# Will a ripple grow on the solidification front of a laser-melted silicon film?

## Problem

A laser has melted part of a model silicon film. With the laser off, solid grows sideways into undercooled liquid. The coordinate $z$ lies in the film plane, points from solid to liquid and moves with the mean front; $x$ runs along the front. The gradients $G_s$ and $G_l$ are $dT/dz$ at the flat front, on the solid and liquid sides.

Given at the front:

- $G_s$ = 2 K/µm and $G_l$ = −10 K/µm
- initial ripple amplitude 2 nm, final amplitude 20 nm

Assumed parameters of the model:

- melting temperature $T_m$ = 1700 K
- latent heat per volume $L$ = 4 × 10⁹ J/m³
- solid–liquid interface energy $\gamma$ = 0.4 J/m²
- thermal conductivities $K_s$ = 25 W/(m K) and $K_l$ = 50 W/(m K)
- heat capacity per volume $c_v$ = 2.5 × 10⁶ J/(m³ K) in both phases

Find:

1. the speed of the flat front and whether it is stable;
2. the cutoff wavelength, the fastest-growing wavelength and its growth rate;
3. the time and front travel needed for the fastest ripple to grow between the given amplitudes;
4. whether a strip 400 nm wide, with the same gradients and parameters, keeps its front flat.

**Premises.** The melt is pure, both phases have the same density, and $\gamma$ is isotropic. The film faces are insulated and the front is straight through the thickness, so the problem is two-dimensional. The front is in local equilibrium. Heat flow is quasi-static, $\nabla^2T=0$ in each phase, and the gradients stay constant while the ripple grows.

## Solution

### Step 1: balance heat at the flat front

Freezing releases $LV$ per area and time. Conduction carries $K_sG_s$ into the solid and $-K_lG_l$ into the liquid, so

$$LV=K_sG_s-K_lG_l .$$

Here $K_sG_s$ = 5.00 × 10⁷ W/m² and $K_lG_l$ = −5.00 × 10⁸ W/m². Dividing their difference by $L$ gives $V$ = 0.138 m/s.

### Step 2: ripple the front

Let the front be $z=h=a(t)\cos qx$, with $qa\ll1$ and $q>0$.

**Pause and predict.** Is the tip of a solid bump warmer or colder than $T_m$?

It is colder. With curvature $\kappa$ counted positive where solid bulges into liquid, the Gibbs–Thomson law gives

$$T_{\rm front}=T_m-C\kappa,\qquad C=\frac{\gamma T_m}{L}.$$

To first order in $a$, $\kappa=-\partial_x^2h=q^2h$. The front temperature is therefore $T_m-Cq^2h$.

Now choose solutions of $\nabla^2T=0$ whose disturbances decay away from the front:

$$T_s=T_m+G_sz+A\,e^{qz}\cos qx,\qquad T_l=T_m+G_lz+B\,e^{-qz}\cos qx .$$

Setting each equal to the front temperature at $z=h$, and keeping first order, gives

$$A=-(G_s+Cq^2)\,a,\qquad B=-(G_l+Cq^2)\,a .$$

### Step 3: let the heat balance move the ripple

**Pause and predict.** The liquid disturbance contains $e^{-qz}$. Will its contribution to the heat balance be $+K_lqB$ or $-K_lqB$?

The balance contains $-K_l\,\partial_zT_l$, and the derivative supplies another minus sign, so the contribution is $+K_lqB$. The product of front slope and sideways gradient is second order in $a$ and drops out. Hence

$$L\,\frac{da}{dt}=q\,(K_sA+K_lB).$$

With $a\propto e^{st}$, inserting $A$ and $B$ yields the dispersion relation

$$\boxed{\,s=-\frac{q}{L}\left[K_sG_s+K_lG_l+(K_s+K_l)\,Cq^2\right]\,}$$

The capillary term lowers $s$ at every $q$. Growth therefore requires

$$P\equiv-(K_sG_s+K_lG_l)>0 .$$

Undercooled liquid, $G_l<0$, does not suffice by itself: $K_l|G_l|$ must exceed $K_sG_s$.

For this film $P$ = 4.50 × 10⁸ W/m², which is positive. **The flat front is unstable** to ripples of sufficiently long wavelength.

### Step 4: find the cutoff and the fastest ripple

Setting $s=0$ at nonzero $q$ gives

$$q_c=\sqrt{\frac{P}{(K_s+K_l)C}},\qquad \lambda_c=\frac{2\pi}{q_c}.$$

The capillary constant is $C$ = 1.70 × 10⁻⁷ K m, and $(K_s+K_l)C$ = 1.27 × 10⁻⁵ W. Dividing W/m² by W leaves 1/m², so the square root is a wavenumber:

- $q_c$ = 5.94 µm⁻¹
- $\lambda_c$ = 1.06 µm

Ripples shorter than $\lambda_c$ decay; longer ones grow.

**Pause and predict.** Does the longest ripple grow fastest?

No: the prefactor $q$ makes $s$ vanish as $q\to0$. Between zero and $q_c$ the maximum follows from

$$\frac{ds}{dq}=\frac{P-3(K_s+K_l)Cq^2}{L}=0
\quad\Rightarrow\quad q_f=\frac{q_c}{\sqrt3},\qquad \lambda_f=\sqrt3\,\lambda_c .$$

At $q_f$ the capillary term cancels one third of $P$, leaving

$$s_f=\frac{2q_fP}{3L}.$$

The units are (1/m)(W/m²)/(J/m³) = 1/s. The results are

- $\lambda_f$ = 1.83 µm
- $s_f$ = 2.57 × 10⁵ s⁻¹

### Step 5: follow the growth

Exponential growth from $a_i$ to $a_f$ takes

$$t=\frac{1}{s_f}\ln\frac{a_f}{a_i}.$$

This gives $t$ = 8.95 µs, during which the front travels $Vt$ = 1.23 µm. That is less than one wavelength $\lambda_f$. At the end $q_fa_f$ = 0.069, consistent with the small-slope premise.

**Check the quasi-static premise.** In the moving frame, the full heat equation is

$$\partial_tT-V\partial_zT=D\nabla^2T,\qquad D=K/c_v .$$

For the ripple's disturbance, the two terms on the left have sizes $s_f$ and $Vq_f$ per unit temperature amplitude. Each second derivative on the right has size $Dq_f^2$. The solid has the smaller $D$, hence the larger ratios:

- $s_f/(D_sq_f^2)$ = 0.0022
- $V/(D_sq_f)$ = 0.0040

Both are below 1/100. The second ratio also measures the bending of a steady flat-front profile over the distance $1/q_f$, because such a profile obeys $T''=-(V/D)T'$.

### Step 6: confine the front to a strip

Let the strip have width $w$, insulated edges and a front that meets them at right angles. Then $\partial_xh=0$ at both edges, and the ripples are $\cos(n\pi x/w)$ with $n=1,2,\dots$

**Pause and predict.** Which $n$ must be checked first?

The longest ripple has $n=1$ and wavelength $2w$. If $2w<\lambda_c$, every allowed ripple lies beyond the cutoff and decays. The largest width that passes this test is $\lambda_c/2$ = 529 nm, and the strip is narrower. Its $n=1$ ripple has

$$q=\frac{\pi}{w},\qquad s=\frac{q}{L}\left[P-(K_s+K_l)Cq^2\right],$$

which gives $s$ = −6.61 × 10⁵ s⁻¹. The negative sign means decay: **small ripples die out and the strip's front stays flat.**

Wavenumber $q$ is varied in the plot of the growth rate $s$, with $G_s$ = 2 K/µm, $G_l$ = −10 K/µm and the material parameters held fixed. The curve rises from zero to its maximum at $q_f$, then falls through zero at $q_c$. The longest ripple of the 400 nm strip lies beyond this cutoff, where $s$ is negative.

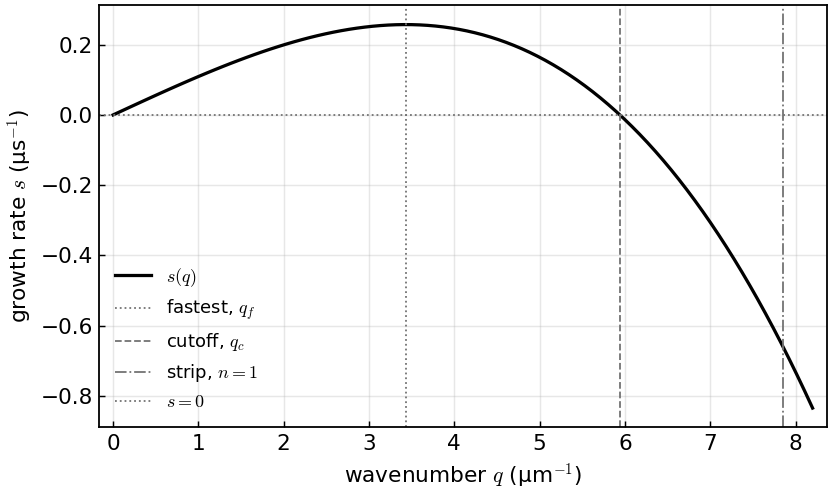

## Answers for the model film

1. $V$ = 0.138 m/s; the wide flat front is unstable.
2. $\lambda_c$ = 1.06 µm, $\lambda_f$ = 1.83 µm, $s_f$ = 2.57 × 10⁵ s⁻¹.
3. Growth takes 8.95 µs and 1.23 µm of front travel.
4. The 400 nm strip keeps its front flat against small ripples.